\section*{Appendix: Nonzero mean offset and the sense signal for a target array yield}

\subsection*{The result with zero mean}

Consider $N$ differential sense amplifiers. The differential input is $+V$ for a stored 1 and $-V$ for a stored 0, with $V>0$ the same for every amplifier. An input-referred offset $X_i$ adds to this signal; the output is 1 if the sum is positive and 0 if it is negative. The offset is the sole source of error in the model. Amplifier $i$ then reads both data values correctly if and only if
\begin{equation}
-V < X_i < V .
\label{eq:window}
\end{equation}
The offsets are independent and Gaussian, with common mean $m$ and common standard deviation $S>0$. The yield $Y$ is the probability that condition \eqref{eq:window} holds for all $N$ amplifiers, and $q=1-Y$ is the total failure probability.

For $m=0$ the window \eqref{eq:window} has probability $\operatorname{erf}[V/(S\sqrt2)]$, so that
\begin{equation}
Y=\left[\operatorname{erf}\!\left(\frac{V}{S\sqrt2}\right)\right]^N .
\label{eq:yield}
\end{equation}
A target $q$ for the array fixes the failure probability allowed to one amplifier,
\begin{equation}
p_*=1-(1-q)^{1/N}=\frac{q}{N}+O(q^2)
\label{eq:pstar}
\end{equation}
at fixed $N$. The required signal, written $V_0$ for zero mean, is therefore
\begin{equation}
V_0=S\sqrt2\,\operatorname{erfc}^{-1}(p_*)\approx S\sqrt2\,\operatorname{erfc}^{-1}\!\left(\frac{q}{N}\right),
\label{eq:v0}
\end{equation}
where $\operatorname{erfc}^{-1}$ is the inverse function of $\operatorname{erfc}$.

\subsection*{Where the assumption enters}

The assumption examined here is $m=0$. Independence, the Gaussian form and the common $S$ are kept. Define
\begin{equation}
v=\frac{V}{S},\qquad u=\frac{m}{S},\qquad
\phi(v)=\frac{e^{-v^2/2}}{\sqrt{2\pi}},\qquad
Q(v)=\int_v^\infty \phi(y)\,dy .
\end{equation}
A stored 0 is misread when $X_i>V$, which has probability $Q(v-u)$. A stored 1 is misread when $X_i<-V$, which has probability $Q(v+u)$. These events exclude each other, so the failure probability of one amplifier is
\begin{equation}
p(v,u)=Q(v-u)+Q(v+u).
\label{eq:twotails}
\end{equation}
At $u=0$ the two tails are equal and their sum is $2Q(v)=\operatorname{erfc}(v/\sqrt2)$. This is the step that lets a single inverse function deliver $V_0$. A nonzero mean makes the tails unequal, and the required signal becomes the root of $p(v,u)=p_*$.

Equation \eqref{eq:twotails} is even in $u$. To first order, the added risk for one data value is cancelled by the reduced risk for the other, so the correction starts at order $u^2$. For the same reason, the sign of $m$ may differ from one amplifier to the next without changing the yield, provided that $|m|$ is common.

\subsection*{The first correction}

From $Q'=-\phi$ and $\phi'=-v\phi$ follow
\begin{equation}
Q''=v\phi,\qquad Q'''=(1-v^2)\phi,\qquad Q''''=(v^3-3v)\phi .
\end{equation}
The Taylor expansion of \eqref{eq:twotails} at fixed $v$ is therefore
\begin{equation}
p(v,u)=2Q(v)+u^2v\,\phi(v)+\frac{u^4}{12}(v^3-3v)\,\phi(v)+O(u^6).
\label{eq:pexp}
\end{equation}
Let $v_0=V_0/S$, so that $2Q(v_0)=p_*$, and write the new root as $v=v_0+a u^2+b u^4+O(u^6)$. The terms of order $u^2$ in $p(v,u)=p_*$ give
\begin{equation}
-2a\,\phi(v_0)+v_0\,\phi(v_0)=0,\qquad a=\frac{v_0}{2}.
\end{equation}
In the original variables, the first correction is
\begin{equation}
V\approx V_0\left(1+\frac{m^2}{2S^2}\right).
\label{eq:first}
\end{equation}

The next order shows how far \eqref{eq:first} can be carried. After division by $\phi(v_0)$, the terms of order $u^4$ are
\begin{equation}
-2b+v_0a^2+(1-v_0^2)a+\frac{v_0^3-3v_0}{12}=0,
\qquad
b=\frac{v_0}{8}-\frac{v_0^3}{12}.
\label{eq:b}
\end{equation}
The ratio of the second correction to the first is thus
\begin{equation}
\frac{b u^4}{a u^2}=u^2\left(\frac14-\frac{v_0^2}{6}\right).
\label{eq:ratio}
\end{equation}
For large $v_0$ its magnitude grows as $(uv_0)^2/6$. A stringent yield target therefore narrows the range of $m/S$ in which the first correction suffices.

Equation \eqref{eq:first} has a direct reading in terms of the root-mean-square offset about zero, $S_{\mathrm{rms}}=\sqrt{S^2+m^2}$. Since
\begin{equation}
\frac{S_{\mathrm{rms}}}{S}=\sqrt{1+u^2}=1+\frac{u^2}{2}-\frac{u^4}{8}+O(u^6),
\label{eq:rms}
\end{equation}
replacing $S$ by $S_{\mathrm{rms}}$ in \eqref{eq:v0} reproduces the first correction. If the spread entered in the zero-mean formula is already $S_{\mathrm{rms}}$, applying the factor in \eqref{eq:first} as well would count the mean twice.

\subsection*{Size in a small register file}

Take a model register file with 32 differential amplifiers and a target total failure probability of 0.001. The assumed offset deviation is $S=$ 10 mV, and the assumed mean is $m=$ 2 mV. Equation \eqref{eq:pstar} then allows 31.3 failures per million amplifiers, and the zero-mean signal is $V_0=$ 41.64 mV, or 4.16 standard deviations. The table compares the estimates with the numerical root of $p(v,u)=p_*$.

\begin{center}
\begin{tabular}{lcc}
\hline
Estimate & $V$ (mV) & $V-V_0$ (mV)\\
\hline
Zero mean, \eqref{eq:v0} & 41.64 & 0\\
First correction, \eqref{eq:first} & 42.47 & 0.833\\
Two corrections, \eqref{eq:b} & 42.39 & 0.745\\
$S$ replaced by $S_{\mathrm{rms}}$ & 42.47 & 0.825\\
Numerical root & 42.40 & 0.756\\
\hline
\end{tabular}
\end{center}

The first correction raises the signal by 2.0\% of $V_0$. It exceeds the shift of the numerical root by 10\% of that shift. The ratio \eqref{eq:ratio} is −0.11, and including the second correction brings the estimate closer to the root. Replacing $p_*$ by $q/N$ changes $V_0$ by less than one hundredth of the root's shift, so that approximation does not obscure the effect of the mean.

Adding the whole of $|m|$ to $V_0$ is sufficient but more than is needed. With $v=v_0+|u|$, equation \eqref{eq:twotails} gives
\begin{equation}
p=Q(v_0)+Q(v_0+2|u|)<2Q(v_0)=p_*
\end{equation}
for $u\ne0$. In the model register file this allowance would be 2 mV, against the 0.756 mV required by the root.

The first correction follows the numerical root at small $m$ and then rises increasingly above it, while the estimate with two corrections falls below it. The curves give the signal increase $V-V_0$ against the mean offset $m$, with $S=$ 10 mV, $N=$ 32 and $q=$ 0.001 held fixed; the straight line is the allowance of the whole $|m|$, which stays above the root for every nonzero mean.

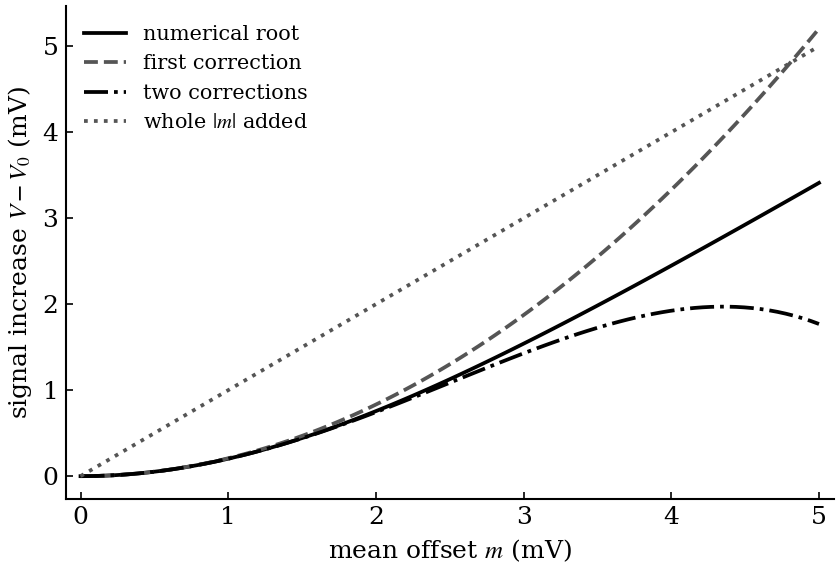

In the model register file, the relative effect of the mean on the total failure probability at an unchanged signal is larger than that on the required signal. Differentiating $q=1-(1-p)^N$ and using \eqref{eq:pexp} gives, to order $u^2$,
\begin{equation}
\Delta q\approx N(1-p_*)^{N-1}\,\frac{m^2}{S^2}\,v_0\,\phi(v_0).
\label{eq:dq}
\end{equation}
If the register file is operated at $V_0$, this estimate raises the total failure probability from 0.001 to 0.00136. Direct evaluation of \eqref{eq:twotails} gives 0.00138, which is 1.38 times the target. Under the stated assumptions, a mean offset that calls for a 1.8\% larger signal therefore raises the failure probability by 38\% when the signal is left unchanged.